## Worked problem: sharing of an aluminium precursor between film and powder

### Statement

Two parallel plates a distance $L$ = 5 mm apart bound a gas at $T$ = 800 K. A gas-phase reaction converts an aluminium precursor into a reactive intermediate that carries one Al atom per molecule. Each molecule of the intermediate either diffuses to a plate, where it is built into an alumina film, or is captured by one of the alumina particles suspended in the gap. All entries of the table are assumed parameters of a model reactor, and the numerical results belong to this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Mass of the intermediate | $m$ | 60 amu |
| Diffusion coefficient of the intermediate | $D$ | 20 cm²/s |
| Production rate per unit volume | $G$ | 10¹⁶ cm⁻³ s⁻¹ |
| Particle radius | $a$ | 20 nm |
| Number density of particles | $N$ | 5 × 10⁹ cm⁻³ |
| Sticking probability on a particle | $s$ | 0.5 |
| Number density of Al atoms in the film | $n_f$ | 4 × 10²² cm⁻³ |

Adopt the following premises.

1. The plates are laterally unbounded and lie at $x=\pm L/2$. The gas is isothermal and at rest, and the dilute intermediate, of number density $n(x)$, moves by Fick diffusion in a steady state.
2. The production rate $G$ is uniform and independent of $n$.
3. The plates are perfectly absorbing, which means $n(\pm L/2)=0$.
4. The particles are spheres whose radius and number density are held fixed and uniform. Each is small compared with the mean free path and is struck by a Maxwellian gas of the local density $n(x)$.

**(a)** Find the first-order rate constant $k_p$ for uptake by the powder.

**(b)** Derive the density profile and the fraction $f$ of the intermediate that reaches the plates. Evaluate $f$ and the growth rate of the film on each plate.

**(c)** Find the form of $f$ for strong uptake, and apply it to a particle density 10 times as large.

**(d)** A film share of at least 0.9 is required. Find the largest particle density that allows it in the given gap, and the largest gap that allows it at the given particle density. Compare the two growth rates.

### Solution

**(a) Uptake by the powder.** In a Maxwellian gas the number of molecules that strike unit area in unit time is

$$
n\int_0^\infty v_z\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv_z^2/2k_BT}\,dv_z=\frac{n\bar v}{4},
\qquad
\bar v=\sqrt{\frac{8k_BT}{\pi m}},
$$

where $v_z$ is the velocity component towards the surface, $k_B$ is the Boltzmann constant and $\bar v$ is the mean speed. A particle has the area $4\pi a^2$ and retains the fraction $s$ of these molecules, so it removes $s\pi a^2\bar v\,n$ molecules in unit time. With $N$ particles per unit volume the loss rate per unit volume is $k_pn$, where

$$
k_p=N\,\pi a^2\,s\,\bar v. \tag{1}
$$

By premise 4, $k_p$ is the same throughout the gap. The data give $\bar v$ = 5.31 × 10⁴ cm/s and $\pi a^2$ = 1.26 × 10⁻¹¹ cm², so that

$k_p$ = (5 × 10⁹ cm⁻³) × (1.26 × 10⁻¹¹ cm²) × 0.5 × (5.31 × 10⁴ cm/s) = **1670 s⁻¹**.

We define the mean free path through the kinetic relation $D=\lambda\bar v/3$. This gives $\lambda$ = 0.0113 mm and $a/\lambda$ = 0.0018, consistent with premise 4.

**(b) Profile and film share.** The diffusive flux is $-D\,dn/dx$. In the steady state, production in each slice of the gap balances the net diffusive outflow and the uptake by the powder:

$$
D\frac{d^2n}{dx^2}-k_pn+G=0. \tag{2}
$$

Introduce the uptake length $\ell$ and the dimensionless half-gap $q$,

$$
\ell=\sqrt{\frac{D}{k_p}},\qquad q=\frac{L}{2\ell}=\frac L2\sqrt{\frac{k_p}{D}}. \tag{3}
$$

Thus $q^2$ is the ratio of the diffusion time $(L/2)^2/D$ to the capture time $1/k_p$. The general solution of Eq. (2) is

$$
n=\frac{G}{k_p}+A\cosh\frac{x}{\ell}+B\sinh\frac{x}{\ell}.
$$

The difference of the two boundary conditions gives $B=0$, and their sum then gives $A=-G/(k_p\cosh q)$. Hence

$$
n(x)=\frac{G}{k_p}\left[1-\frac{\cosh(x/\ell)}{\cosh q}\right]. \tag{4}
$$

The profile is even in $x$, so both plates receive the same flux $J$, counted positive towards the plate. At $x=L/2$, with $D/k_p=\ell^2$,

$$
J=-D\left.\frac{dn}{dx}\right|_{L/2}=\frac{DG}{k_p\ell}\tanh q=G\ell\tanh q. \tag{5}
$$

A column of unit cross-section that spans the gap produces $GL$ molecules in unit time and delivers $2J$ of them to the plates. The film share is therefore

$$
\boxed{\,f=\frac{2J}{GL}=\frac{\tanh q}{q}\,} \tag{6}
$$

It does not depend on $G$, because both losses are linear in $n$. The powder in the same column takes up

$$
P=k_p\int_{-L/2}^{L/2}n\,dx=G\,(L-2\ell\tanh q)=GL\,(1-f),
$$

so that $2J+P=GL$ and all the aluminium is accounted for.

With the data,

$\ell$ = [(20 cm²/s) / (1670 s⁻¹)]$^{1/2}$ = 0.109 cm,

$q$ = (0.50 cm) / (2 × 0.109 cm) = 2.28.

The ratio $\lambda/\ell$ is 0.010, so the profile varies over many mean free paths, consistent with the use of Fick's law. Equation (6) gives

$f$ = 0.979 / 2.28 = **0.429**.

The powder takes the remaining fraction 0.571, which is more than half of the production. The flux to each plate is

$J$ = (10¹⁶ cm⁻³ s⁻¹) × (0.109 cm) × 0.979 = 1.07 × 10¹⁵ cm⁻² s⁻¹.

Each molecule adds one Al atom, and hence the volume $1/n_f$, to the film. The thickness grows at the rate

$$
r=\frac{J}{n_f}=\frac{GL}{2n_f}\,f=\frac{G\ell}{n_f}\tanh q. \tag{7}
$$

Numerically,

$r$ = (1.07 × 10¹⁵ cm⁻² s⁻¹) / (4 × 10²² cm⁻³) = 2.68 × 10⁻⁸ cm/s = **0.268 nm/s**.

For weak uptake Eq. (6) expands as $f=1-q^2/3+O(q^4)$. A gap free of powder therefore has $f=1$ and the growth rate $GL/(2n_f)$ = 0.625 nm/s.

**(c) Strong uptake.** As $q\to\infty$, $\tanh q\to1$, and Eqs. (5) and (6) become

$$
f\simeq\frac1q=\frac{2\ell}{L},\qquad J\simeq G\ell=G\sqrt{\frac{D}{k_p}}. \tag{8}
$$

The asymptotic form exceeds the share (6) by the relative amount

$$
\frac{1/q-f}{f}=\coth q-1=\frac{2}{e^{2q}-1}. \tag{9}
$$

The profile shows where the film material comes from. At a distance $y=L/2-x$ from a plate,

$$
\frac{\cosh(x/\ell)}{\cosh q}=\cosh\frac y\ell-\tanh q\,\sinh\frac y\ell\;\longrightarrow\;e^{-y/\ell},
$$

so that $n\simeq(G/k_p)(1-e^{-y/\ell})$. Many uptake lengths from the plates the density is $G/k_p$, and the powder consumes the intermediate as fast as it is made. Near a plate the surplus of production over uptake is $G-k_pn\simeq Ge^{-y/\ell}$, whose integral over $y$ is the flux $G\ell$. Each plate thus receives the equivalent of the production in a layer of thickness $\ell$. In this limit the growth rate is independent of $L$ and, by Eq. (1), proportional to $N^{-1/2}$.

For $N$ = 5.0 × 10¹⁰ cm⁻³ the rate constant is 1.67 × 10⁴ s⁻¹, the uptake length is 0.0346 cm, and $q$ = 7.22. Equation (8) gives $f\simeq$ **0.138** and $r\simeq$ **0.0865 nm/s**. By Eq. (9) the relative error of the asymptotic form is 1.1 × 10⁻⁶ here, compared with 0.021 at the particle density of part (b).

Compared with the full share $\tanh q/q$, the strong-uptake form $1/q$ lies too high at every $q$, but on the logarithmic axes of the plot the two curves merge soon after $1/q$ crosses the powder-free value $f=1$ at $q=1$. For smaller $q$ the full share levels off towards 1, while the asymptotic form exceeds 1 and loses its meaning. The vertical lines mark the particle densities of parts (b) and (c) in the gap of 5 mm: the first, at $q$ = 2.28, is already close to the strong-uptake limit, and the second, at $q$ = 7.22, lies well within it.

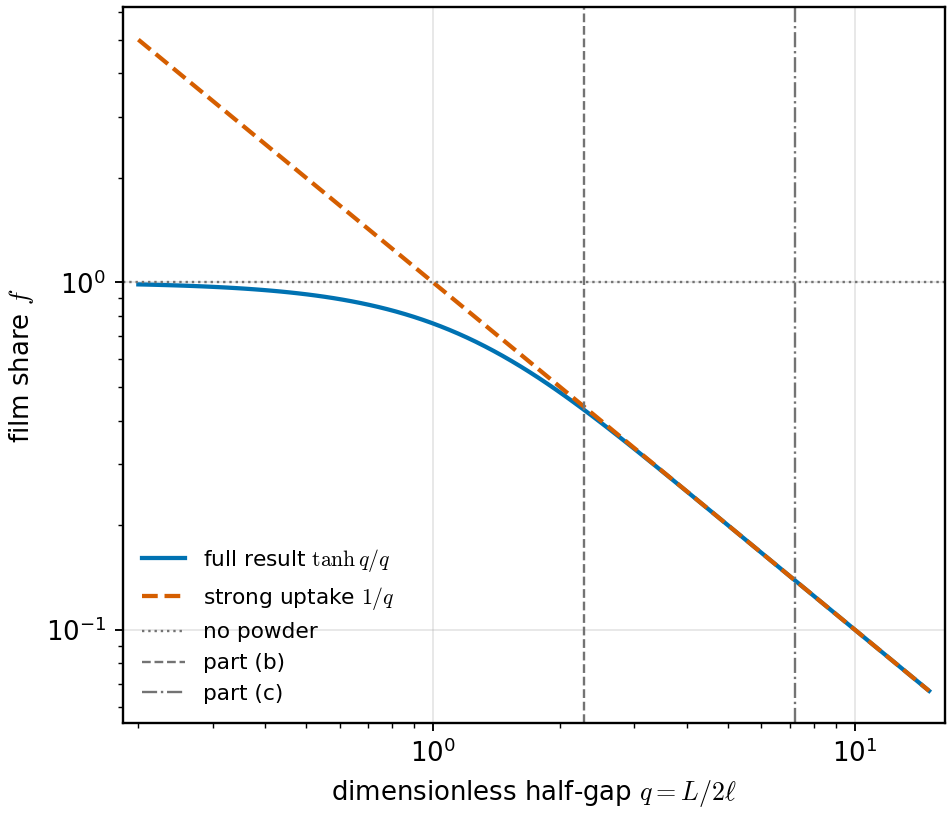

**(d) Meeting the required share.** The derivative of Eq. (6) is

$$
\frac{df}{dq}=\frac{2q-\sinh 2q}{2q^2\cosh^2q}.
$$

It is negative for $q>0$, because $\sinh 2q>2q$. The share therefore falls monotonically from 1 to 0, and the requirement is equivalent to $q\le q_*$, where $q_*$ is the single positive root of $\tanh q_*/q_*$ = 0.9. Numerical solution gives $q_*$ = 0.584.

By Eqs. (1) and (3), $q$ is proportional to $L\sqrt N$ when the other parameters are fixed. In the given gap the largest admissible particle density is

$N_*=N\,(q_*/q)^2$ = (5 × 10⁹ cm⁻³) × (0.584 / 2.28)² = **3.27 × 10⁸ cm⁻³**.

At the given particle density the largest admissible gap is

$L_*=L\,q_*/q$ = (5 mm) × (0.584 / 2.28) = **1.28 mm**.

Equation (7) gives the growth rates in the two cases:

| Case | $L$ (mm) | $N$ (cm⁻³) | $f$ | $r$ (nm/s) |
|---|---|---|---|---|
| Original reactor | 5 | 5 × 10⁹ | 0.429 | 0.268 |
| Fewer particles | 5 | 3.27 × 10⁸ | 0.9 | 0.563 |
| Narrower gap | 1.28 | 5 × 10⁹ | 0.9 | 0.144 |

Removing particles raises $f$ at a fixed production $GL$, so the film grows faster. Narrowing the gap at fixed $G$ leaves $\ell$ unchanged and lowers $\tanh q$, so the film grows more slowly even though it receives a larger share of the precursor.